# Backscatter yield of a film on a substrate in the Everhart model

An electron beam enters a film of thickness $d$ on a thick substrate. What fraction of the electrons comes back out? Cover the text below each **Predict** prompt, write down your answer, then read on.

## 1. Premises and conventions

The surface is the plane $z=0$, with vacuum above it. The film fills $0<z<d$ and the substrate lies below. The beam enters along $+z$ with kinetic energy $E_0$. The yield $\eta$ is the number of beam electrons that leave through the surface, divided by the number that enter; secondary electrons are not counted.

The model rests on four premises.

1. **Energy loss.** Along a path of length $\ell$ the energy obeys $-dE^2/d\ell=c$, where $c$ is a positive constant: $c_f$ in the film and $c_s$ in the substrate.
2. **Scattering.** Deflection by an angle $\theta$ is elastic. Its probability per path length and solid angle has the Rutherford form
$$\frac{B}{E^2\sin^4(\theta/2)},$$
with a constant $B_f$ in the film and $B_s$ in the substrate. For a compound, $B$ is the sum over its elements.
3. **One large deflection.** Deflections smaller than a right angle are ignored. A deflection larger than a right angle removes the electron from the inward beam, and the electron then travels in a straight line without a second deflection.
4. **Escape.** A deflected electron leaves if it reaches the surface with energy above zero.

Use the scaled variable
$$u=\frac{E^2}{E_0^2}$$
on the inward path. It starts at $u=1$.

**Predict:** what is $u$ at the interface?

Integrating premise 1 through the film gives
$$u_0=1-\frac{c_f d}{E_0^2}.$$
Below the interface, $u=u_0-c_s(z-d)/E_0^2$. We treat $1/2<u_0<1$, and take the substrate thick enough for $u$ to fall to $1/2$ inside it. The role of $1/2$ emerges in Section 3.

## 2. How the inward beam thins out

Let $\mu=-\cos\theta$, so that backward directions have $0<\mu\le1$. Then $\sin^2(\theta/2)=(1+\mu)/2$ and $d\Omega=2\pi\,d\mu$ after integration over azimuth. The angular integral over all directions with $\mu$ above a limit $\mu_c$ is
$$\int_{\mu_c}^{1}\frac{8\pi\,d\mu}{(1+\mu)^2}
=8\pi\left(\frac{1}{1+\mu_c}-\frac12\right)
=4\pi\,\frac{1-\mu_c}{1+\mu_c}.$$

For all backward directions, $\mu_c=0$ and the integral is $4\pi$. The probability of removal per depth is therefore $4\pi B/(E_0^2u)$.

**Predict:** what happens to this probability when depth is replaced by $u$?

Since $dz=-E_0^2\,du/c$, the energy $E_0$ cancels. If $N(u)$ is the fraction of electrons still in the inward beam,
$$\frac{dN}{N}=-\frac{4\pi B}{E_0^2u}\,dz=a\,\frac{du}{u},\qquad a=\frac{4\pi B}{c}.$$
The dimensionless constant $a$ is the scattering strength of a material. Write $a=f$ in the film and $a=s$ in the substrate.

In the film, $N(1)=1$ gives
$$N(u)=u^f .$$
In the substrate, the beam starts with the fraction $u_0^f$ that survived the film. Continuity at the interface gives
$$N(u)=u_0^f\left(\frac{u}{u_0}\right)^s=u_0^{f-s}u^s .$$

## 3. Which deflected electrons escape?

An electron deflected into direction $\mu$ crosses each layer again on a slanted path, longer than the inward path by the factor $1/\mu$.

**Predict:** does the escape condition need separate forms for the film and the substrate?

It does not. On the way in, the electron lost $1-u$ of the scaled squared energy, whichever layers it crossed. By premise 1 the loss per path length does not depend on energy. Each layer therefore takes its inward loss times $1/\mu$ on the way out, and the total return loss is $(1-u)/\mu$. Escape requires
$$u-\frac{1-u}{\mu}>0
\quad\Longleftrightarrow\quad
\mu>\mu_c=\frac{1-u}{u}.$$

A direction with $\mu\le1$ can meet this condition if and only if $u>1/2$. This is why the integration stops at $u=1/2$.

The escaping share of the removed electrons is the ratio of the two angular integrals:
$$\frac{1-\mu_c}{1+\mu_c}
=\frac{1-(1-u)/u}{1+(1-u)/u}
=2u-1.$$
It is 1 at the surface and 0 at $u=1/2$.

## 4. Add the contributions

While the inward variable falls from $u$ to $u-du$, with $du>0$, the escaping fraction of the original beam is
$$d\eta=N(u)\,\frac{a}{u}\,(2u-1)\,du .$$

**Predict:** write the yield as two integrals before you look at the next line.

$$\eta=\int_{u_0}^{1}f\,u^{f-1}(2u-1)\,du
+u_0^{f-s}\int_{1/2}^{u_0}s\,u^{s-1}(2u-1)\,du .$$

Both integrands have the form $2a\,u^a-a\,u^{a-1}$. An antiderivative is
$$G_a(u)=\frac{2a}{a+1}\,u^{a+1}-u^a .$$
Inserting the limits gives the result:
$$\boxed{\eta=G_f(1)-G_f(u_0)+u_0^{f-s}\left[G_s(u_0)-G_s(1/2)\right]}$$

The first difference comes from deflections in the film. The second term comes from deflections in the substrate, and its prefactor carries the thinning of the beam by the film.

## 5. Test the limits

**Predict:** what should remain when the film vanishes, and when $u_0$ falls to $1/2$?

For $u_0\to1$ the film terms cancel, leaving $G_s(1)-G_s(1/2)$. For $u_0\to1/2$ the substrate bracket vanishes, leaving $G_f(1)-G_f(1/2)$. Each is the yield of a single thick material,
$$\eta_a=G_a(1)-G_a(1/2)=\frac{a-1+2^{-a}}{a+1},$$
with $a=s$ and $a=f$ respectively.

**Predict:** if $f>s$, does a thicker film raise the yield?

Differentiate the result with respect to $u_0$, using $G_a'(u)=a\,u^{a-1}(2u-1)$:
$$\frac{d\eta}{du_0}=(f-s)\,u_0^{f-s-1}\left[G_s(u_0)-G_s(1/2)-u_0^s(2u_0-1)\right].$$
Integration by parts gives
$$G_s(u_0)-G_s(1/2)=u_0^s(2u_0-1)-2\int_{1/2}^{u_0}u^s\,du,$$
because the boundary term at $u=1/2$ is zero. Hence
$$\frac{d\eta}{du_0}=-2(f-s)\,u_0^{f-s-1}\int_{1/2}^{u_0}u^s\,du .$$

For $f>s$ this is negative. A thicker film lowers $u_0$ and so raises the yield, from $\eta_s$ towards $\eta_f$. A higher beam energy at fixed thickness raises $u_0$ and lowers the yield. The energy enters through $u_0$ alone, since neither $f$ nor $s$ contains $E_0$.

## 6. Numerical illustration: a model of chromium on quartz

Take a film of thickness 100 nm and a beam of 20 keV. The model represents the chromium film by an assumed strength $f=$ 1.1 and an assumed loss constant $c_f=$ 0.3 $\mathrm{keV^2/nm}$. It represents the quartz substrate by an assumed strength $s=$ 0.5. The resulting yields belong to this model, not to measured chromium and quartz.

**Predict:** which quantity must be computed first, and do you need $c_s$?

First compute the interface value:
$$u_0=1-\frac{c_fd}{E_0^2},$$
which gives $u_0=$ 0.925. This lies above $1/2$, so the two-layer formula applies. No separate value of $c_s$ is needed, because the formula contains it through $s$ alone.

Now evaluate the two parts:

| Contribution | Fraction of incident electrons |
|---|---|
| Film, $G_f(1)-G_f(u_0)$ | 0.0760 |
| Substrate, $u_0^{f-s}[G_s(u_0)-G_s(1/2)]$ | 0.0980 |
| Total yield $\eta$ | 0.174 |

For comparison, the same model gives 0.138 for the bare substrate and 0.270 for a thick film. The two-layer yield lies between them, as the sign of the derivative requires for $f>s$.

The thick-film value is reached when $u_0=1/2$, that is, at
$$d_{1/2}=\frac{E_0^2}{2c_f},$$
which is 667 nm. At that thickness, electrons deflected in the substrate can no longer reach the surface. For the 100 nm film they still can, and the total backscatter yield of the model is **17.4 percent**.

The plot below shows the yield and its two parts against film thickness up to about $d_{1/2}$, for a beam of 20 keV with $f=$ 1.1, $s=$ 0.5 and $c_f=$ 0.3 $\mathrm{keV^2/nm}$ held fixed. The film contribution grows from zero while the substrate contribution falls towards zero. The gain outweighs the loss, so the total rises from the bare-substrate value 0.138 towards the thick-film value 0.270.

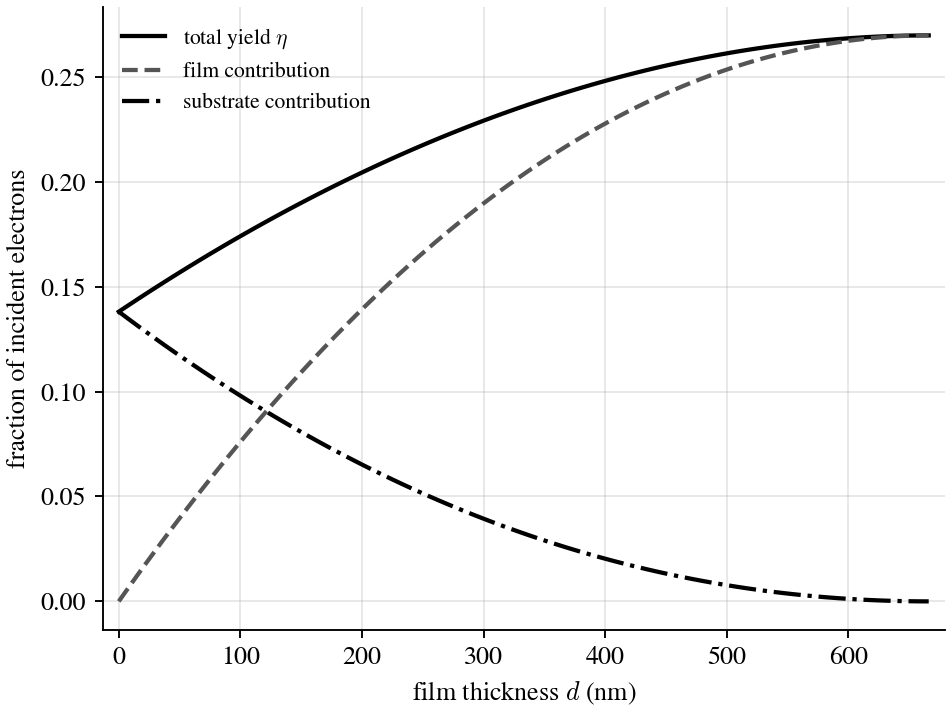

